Induced current far from a planar contact: the x^(−3/2) law and its prefactor

A Schottky pad covers half of a p-type surface, and the other half is damaged and free. A focused beam creates electron–hole pairs at one point in the semiconductor, and the pad current is recorded as the beam moves away from the pad edge. The derivation below gives the fraction Q of generated electrons that the pad collects, including the prefactor, and then shows how to extract the diffusion length from a scan.

1. Premises and conventions

The neutral p-type region fills the half-space z > 0, and its boundary is the plane z = 0. The pad lies over x < 0 and the free surface over x > 0. Both extend without limit along y. The source sits at (x, z) with x > 0, so x is the lateral distance from the pad edge and z is the depth below the neutral boundary. Field points are written (x′, y′, z′).

The model uses these premises:

(a) Steady state and low injection. The excess electron density n has a constant diffusion coefficient D and lifetime τ, and the diffusion length is L = √(Dτ).
(b) There is no electric field in the neutral region, so electrons move there by diffusion.
(c) The depletion layers under the pad and under the free surface have equal thickness, so the neutral boundary is flat.
(d) Each electron that crosses the boundary under the pad is collected. Each electron that crosses it under the free surface recombines.
(e) The removal velocity S at the boundary is infinite on both sides of the pad edge. Since D ∂n/∂z′ = S n and the flux is finite, n = 0 on the whole plane z′ = 0.

The pad and the free surface therefore impose the same condition on n. They differ in where the arriving electrons are counted.

2. Reduction to two dimensions

Let G be the number of pairs generated per second. Integrate the density over y′ and call the result N(x′, z′). The density vanishes at large |y′|, so the term ∂²n/∂y′² integrates to zero. What remains is

D(∂²N/∂x′² + ∂²N/∂z′²) − N/τ + G δ(x′ − x) δ(z′ − z) = 0, with N = 0 at z′ = 0.

The pad collects over all y′, so this two-dimensional problem contains the full pad current.

3. Solution with an image source

The modified Bessel function K₀(ρ/L), with ρ the distance from a point in the plane, satisfies ∇²K₀ = K₀/L² away from that point and decays at infinity. Its derivative with respect to its argument is −K₁. The flux leaving a small circle around the source, for the density G K₀(ρ/L)/(2πD), is

2πρ · D · G K₁(ρ/L)/(2πDL) = G (ρ/L) K₁(ρ/L) → G as ρ → 0,

because s K₁(s) → 1 as s → 0. This density thus has the required source strength. To make N vanish on the plane, subtract an equal source at the mirror point (x, −z):

N = [G/(2πD)] [K₀(r₋/L) − K₀(r₊/L)], with r∓² = (x′ − x)² + (z′ ∓ z)².

At z′ = 0 the two distances are equal and N = 0. The solution is unique among decaying ones: the difference M of two solutions obeys ∇²M = M/L² with M = 0 on the plane. Multiplying by M and integrating by parts gives −∫|∇M|² = ∫M²/L², which forces M = 0.

4. Flux into the surface

The number of electrons arriving per unit time and unit length along x′ is D ∂N/∂z′ at z′ = 0. There r₋ = r₊ = r = √((x′ − x)² + z²), while ∂r₋/∂z′ = −z/r and ∂r₊/∂z′ = +z/r. The two terms add:

D ∂N/∂z′ = [G/(2π)] · 2z K₁(r/L)/(L r) = G z K₁(r/L)/(π L r).

A check on the normalisation follows from integrating this flux over the whole plane. Integrating the diffusion equation over x′ as well leaves a one-dimensional problem, in which the fraction of electrons reaching the boundary is exp(−z/L). The flux formula reproduces this value.

5. Collection probability

The pad occupies x′ < 0. Dividing its share of the flux by G and setting u = x − x′ gives

Q(x, z) = [z/(πL)] ∫ from x to ∞ of K₁(r/L)/r du, with r = √(u² + z²).

This holds for every x > 0 and z > 0 under the premises. The magnitude of the pad current is I = qGQ, where q is the elementary charge.

6. Large-argument form of K₁

Start from the integral representation

K₁(s) = ∫ from 0 to ∞ of exp(−s cosh θ) cosh θ dθ.

Set θ = w/√s. For large s,

s cosh θ = s + w²/2 + w⁴/(24s) + …, and cosh θ = 1 + w²/(2s) + ….

The leading term contains the Gaussian integral ∫ from 0 to ∞ of exp(−w²/2) dw = √(π/2). With this Gaussian weight the mean of w² is 1 and the mean of w⁴ is 3, so the first correction is (1/2 − 3/24)/s = 3/(8s). Hence

K₁(s) = √(π/(2s)) exp(−s) [1 + 3/(8s) + …].

7. The far-scan limit

Now let x be much greater than L and also much greater than z²/L. Multiplying the two conditions gives x² ≫ z², so x ≫ z follows from them.

Put u = x + Lt, with t running from 0 to ∞ and du = L dt. Inserting the leading form of K₁ gives

Q ≈ [z/(πL)] √(πL/2) L ∫ from 0 to ∞ of r^(−3/2) exp(−r/L) dt.

Two factors need attention.

The power: at fixed t, u/x = 1 + Lt/x → 1 and z/x → 0, so r^(−3/2) may be replaced by x^(−3/2).

The exponential: write r = u + (r − u). Since r² − u² = z²,

(r − u)/L = z²/[L(r + u)] ≤ z²/(2Lx) → 0.

So exp(−r/L) may be replaced by exp(−u/L) = exp(−x/L) exp(−t). This step is the reason for the condition x ≫ z²/L: the extra path length caused by the depth must be small compared with L, and not merely compared with x.

The replacements are allowed under the integral. Because r ≥ x and r ≥ u, the integrand divided by x^(−3/2) exp(−x/L) never exceeds exp(−t), and the correction factor of K₁ is bounded for large s. Dominated convergence then applies. The remaining integral of exp(−t) equals 1, and the constants combine as [z/(πL)] √(πL/2) L = z √(L/(2π)). The result is

Q ≈ z √(L/(2π)) x^(−3/2) exp(−x/L), for x ≫ L and x ≫ z²/L.

The factor z √L x^(−3/2) has no dimension, as a probability requires.

8. First correction

Keep the terms of order 1/x at fixed L and z:

• K₁ contributes +3L/(8x).
• The power (1 + Lt/x)^(−3/2) contributes −3Lt/(2x), which becomes −3L/(2x) because the integral of t exp(−t) is 1.
• The extra path length contributes −z²/(2Lx).

Together,

Q ≈ z √(L/(2π)) x^(−3/2) exp(−x/L) [1 − 9L/(8x) − z²/(2Lx)].

The two correction terms correspond to the two conditions of the limit.

9. What this means for a scan

Taking the logarithm of the leading law and differentiating gives

−d(ln Q)/dx = 1/L + 3/(2x).

A straight line fitted to ln I against x therefore has a slope steeper than 1/L, and its inverse underestimates L. Plotting ln(I x^(3/2)) against x removes the power law and leaves the slope −1/L. For two positions x₁ < x₂ with the same G and z,

L = (x₂ − x₁)/[ln(I₁/I₂) − (3/2) ln(x₂/x₁)].

The leading law is linear in z. If the beam generates carriers over a range of depths that all meet the conditions of section 7, superposition replaces z by the mean generation depth. The depth distribution then enters the leading law through its mean alone, which scales the height of the far scan and leaves its shape unchanged.

10. Numerical illustration: Schottky pad on p-type InP

Take p-type InP at 300 K with a given acceptor density of 10¹⁷ cm⁻³. The static dielectric constant is ε = 12.34 (compiled value, Rakita 2019). The band bending V is assumed to be 0.8 V under both the pad and the damaged surface, which satisfies premise (c). The diffusion length is assumed to be L = 2 µm. The currents below are therefore those of the model.

In the depletion approximation, with ε₀ the vacuum permittivity and N_A the acceptor density, the layer thickness is

W = √(2εε₀V/(qN_A)) = 104 nm.

The source lies 0.6 µm below the physical surface. Measured from the neutral boundary, its depth is z = 0.6 µm − W = 0.496 µm. This gives z²/L = 0.123 µm.

The beam is placed at x₁ = 16 µm and x₂ = 24 µm, so x/L is 8.0 and 12. The collection probabilities are:

At x₁:
• integral of section 5: Q = 1.30 × 10⁻⁶
• leading law: Q = 1.47 × 10⁻⁶
• with first correction: Q = 1.25 × 10⁻⁶

At x₂:
• integral of section 5: Q = 1.34 × 10⁻⁸
• leading law: Q = 1.46 × 10⁻⁸
• with first correction: Q = 1.32 × 10⁻⁸

The leading law exceeds the integral by 12.9 % at x₁ and by 8.87 % at x₂. The first correction brings the value closer to the integral at both positions.

The plot below shows Q divided by the leading law as a function of x, with L = 2 µm and z = 0.496 µm held fixed. The integral stays below the leading law and approaches it slowly as the beam moves away from the pad edge. The first correction falls too low near the edge, but draws close to the integral farther out.

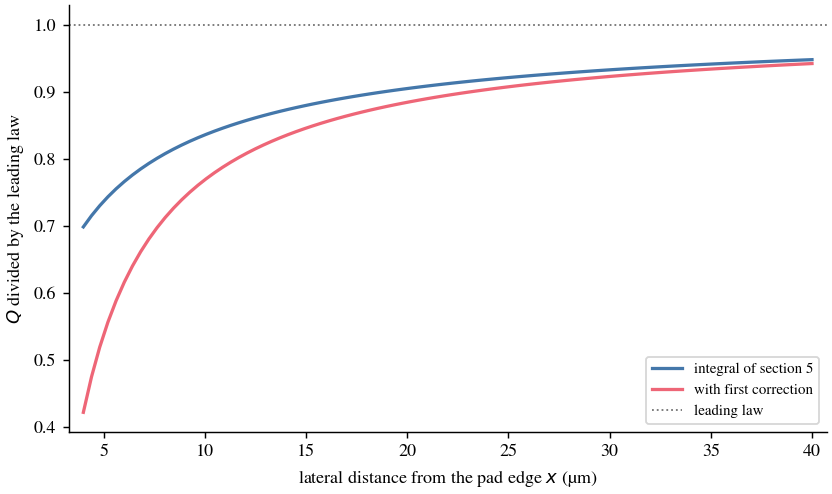

Now treat the two integral values as scan readings and recover L from their ratio, I₁/I₂ = 96.7:

• Pure exponential, L = (x₂ − x₁)/ln(I₁/I₂): 1.75 µm.
• With the x^(−3/2) factor removed: 2.02 µm.

The model was built with L = 2 µm. The pure exponential gives too short a diffusion length, and removing the power law brings the extracted value closer to the one put in.